\section{Flux-ratio law for boron doping during epitaxy}

\subsection{Statement and conventions}

Let $F_d$ be the number of boron atoms that strike unit area of the surface per unit time. A diborane molecule therefore counts as two. Let $G$ be the growth rate in thickness per unit time, and $C$ the number of boron atoms per unit volume of the grown film. The net capture probability $s_d$ is the probability that an impinging boron atom ends up in the crystal. In steady growth the surface stock of boron is constant, so boron enters the crystal at the rate $s_dF_d$ per unit area. The growing film takes it up at the rate $CG$. Equating the two gives
\begin{equation}
C=\frac{s_d F_d}{G}.
\label{eq:law}
\end{equation}
If $F_d$ and $s_d$ are the same at two growth rates, $C$ varies as $1/G$.

With $N_h$ host atoms (Si plus Ge) per unit volume, the host flux built into the film is $J_h=N_hG$. Dividing \eqref{eq:law} by $N_h$ gives
\begin{equation}
\frac{C}{N_h}=\frac{s_dF_d}{J_h},
\label{eq:ratio}
\end{equation}
which is the ratio of two incorporated fluxes.

The model below has one surface stock and one layer being closed. It shows how \eqref{eq:law} arises even when most of the boron floats on the surface before it is buried.

\subsection{The model: one surface stock}

The film grows layer by layer, with layer spacing $d$. Each layer takes the time $\tau=d/G$. The premises are:
\begin{itemize}
\item An impinging boron atom sticks with a constant probability $\sigma$, whatever the coverage.
\item Boron that has stuck does not desorb.
\item When a layer closes, a fraction $p$ of the surface boron is locked into it, with $0<p\le 1$. The rest moves up to the new surface.
\item Locked boron stays in its layer.
\end{itemize}

Let $m_{j-1}$ be the boron per unit area left on the surface after layer $j-1$ has closed. While layer $j$ grows, the amount $a=\sigma F_d\tau$ is added. On closing, the layer receives $b_j$ and the surface keeps $m_j$:
\begin{equation}
b_j=p\,(m_{j-1}+a),\qquad m_j=(1-p)(m_{j-1}+a).
\end{equation}
Hence $m_j=(1-p)\,b_j/p$. Inserting this into the expression for $b_{j+1}$ leaves a recursion in one variable,
\begin{equation}
b_{j+1}=(1-p)\,b_j+p\,a .
\end{equation}
The concentration in layer $j$ is $C_j=b_j/d$, and $a/d=\sigma F_d/G$. Therefore
\begin{equation}
C_{j+1}=(1-p)\,C_j+p\,C_\infty,\qquad C_\infty=\frac{\sigma F_d}{G}.
\label{eq:rec}
\end{equation}
Subtracting $C_\infty$ from both sides shows that the deviation $C_j-C_\infty$ shrinks by the factor $1-p$ per layer, so
\begin{equation}
C_j=C_\infty+(C_0-C_\infty)(1-p)^j .
\label{eq:sol}
\end{equation}

The steady value $C_\infty$ contains neither $p$ nor $d$. The reason is the fate of a single atom. It is buried at the first closing with probability $p$, at the second with probability $(1-p)p$, and so on. These probabilities add up to
\begin{equation}
\sum_{n=0}^{\infty}p(1-p)^n=1 .
\end{equation}
Every atom that sticks is eventually buried, so $s_d=\sigma$, and $C_\infty$ is the general law \eqref{eq:law}. The fraction $p$ sets how fast the steady state is reached, but not its value.

\subsection{Numbers: adding germane}

Take a film in steady growth at rate $G_A$. At the end of layer $0$ the germane flow is raised. The film is then $\mathrm{Si_{0.7}Ge_{0.3}}$ and grows at the higher rate $G_B$. The boron flux is unchanged, and the model gives both parts of the film the same $\sigma$, $p$ and $d$. All parameters are assumed:
\begin{itemize}
\item growth rates $G_A=$ 0.1 nm/s and $G_B=$ 0.4 nm/s;
\item boron flux $F_d=$ 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$;
\item sticking probability $\sigma=$ 0.05 and locking fraction $p=$ 0.2;
\item layer spacing $d=$ 0.14 nm;
\item host density $N_h=$ 4.8 × 10²² $\mathrm{cm^{-3}}$ in the $\mathrm{Si_{0.7}Ge_{0.3}}$ part.
\end{itemize}

The steady concentrations are $C_A=\sigma F_d/G_A=$ 5.00 × 10¹⁹ $\mathrm{cm^{-3}}$ and $C_B=\sigma F_d/G_B=$ 1.25 × 10¹⁹ $\mathrm{cm^{-3}}$. Their ratio is $C_B/C_A=G_A/G_B=$ 0.250. By \eqref{eq:ratio}, the faster film holds 2.60 × 10⁻⁴ boron atoms per host atom.

Equation \eqref{eq:sol} with $C_0=C_A$ and $C_\infty=C_B$ gives the profile above the switch:

\begin{center}
\begin{tabular}{cc}
layer $j$ & $C_j$ ($\mathrm{cm^{-3}}$)\\ \hline
0 & 5.00 × 10¹⁹\\
1 & 4.25 × 10¹⁹\\
2 & 3.65 × 10¹⁹\\
4 & 2.79 × 10¹⁹\\
8 & 1.88 × 10¹⁹\\
$\infty$ & 1.25 × 10¹⁹
\end{tabular}
\end{center}

The first layers hold more boron than \eqref{eq:law} gives for $G_B$, because they inherit the surface stock of the slower growth. Summing the excess over all layers gives
\begin{equation}
d\sum_{j=1}^{\infty}(C_j-C_B)=\frac{1-p}{p}\,(C_A-C_B)\,d .
\label{eq:excess}
\end{equation}
This is the difference between the two steady surface stocks, here 2.10 × 10¹² $\mathrm{cm^{-2}}$. The relative excess $(C_j-C_B)/C_B$ equals $(G_B/G_A-1)(1-p)^j$. It first drops below 0.01 at layer 26, which lies 3.64 nm above the switch. From there on, the steady law holds to that tolerance.

To keep the concentration at $C_A$ in the faster film, \eqref{eq:law} requires the boron flux to rise in proportion to $G$. The flux needed is $F_dG_B/G_A=$ 4.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$.

\subsection{Comparison with the general statement: desorption}

The law \eqref{eq:law} and the scaling $C\propto 1/G$ are separate statements. The second also needs $s_d$ to be independent of $G$. To see the difference, drop the second premise and let surface boron desorb at a rate $k$ per atom. While a layer grows, the surface density $n$ obeys
\begin{equation}
\frac{dn}{dt}=\sigma F_d-kn .
\end{equation}
Starting from $m$, it reaches the following value $u$ just before closing, with $y=k\tau=kd/G$:
\begin{equation}
u=m\,e^{-y}+\sigma F_d\tau\,\frac{1-e^{-y}}{y} .
\end{equation}
In the steady state $m=(1-p)u$. Solving for $u$ and dividing the buried amount $pu$ by the impinging amount $F_d\tau$ gives
\begin{equation}
s_d=\sigma\,\frac{p\,(1-e^{-y})}{y\,\left[1-(1-p)e^{-y}\right]} .
\label{eq:sd}
\end{equation}
For $y\to0$ this returns $s_d=\sigma$. With this $s_d$, equation \eqref{eq:law} still holds, since it is the steady balance of buried boron.

The scaling changes, however. The factor $(1-e^{-y})/y$ is the mean of $e^{-x}$ over $0<x<y$, so it falls as $y$ grows. The bracket in \eqref{eq:sd} does not fall. Hence $s_d$ decreases with $y$ and increases with $G$: faster growth buries boron before it can leave. The concentration then falls less steeply than $1/G$.

For an assumed desorption rate $k=$ 0.05 $\mathrm{s^{-1}}$ and the other parameters as before, the two growth rates compare as follows:

\begin{center}
\begin{tabular}{lcc}
 & $G_A$ & $G_B$\\ \hline
$s_d/\sigma$ & 0.760 & 0.927\\
$C$ ($\mathrm{cm^{-3}}$) & 3.80 × 10¹⁹ & 1.16 × 10¹⁹
\end{tabular}
\end{center}

The ratio of the concentrations is now 0.305, against 0.250 without desorption. Both columns obey $C=s_dF_d/G$ with their own $s_d$. The factor $G_A/G_B$ alone gives the dilution when the capture probability is the same at both growth rates, as it is in the model without desorption.

Towards slow growth, the concentration with desorption bends away from the $1/G$ line and levels off, while towards fast growth the two curves draw together. Plotted is the steady concentration $C$ against the growth rate $G$, without desorption and with $k=$ 0.05 $\mathrm{s^{-1}}$, at fixed $F_d=$ 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$, $\sigma=$ 0.05, $p=$ 0.2 and $d=$ 0.14 nm. The vertical lines mark the two growth rates $G_A$ and $G_B$ compared above.

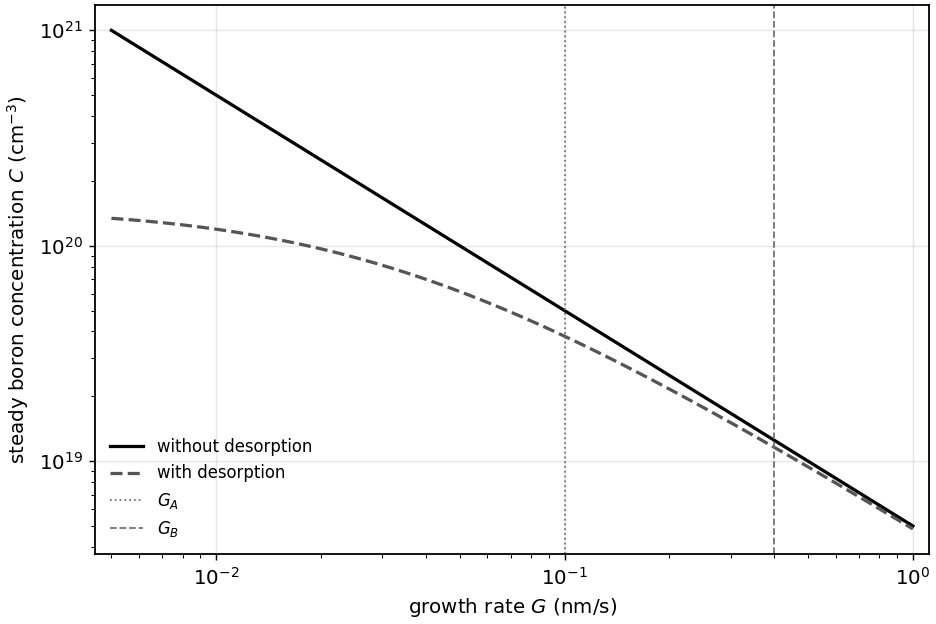

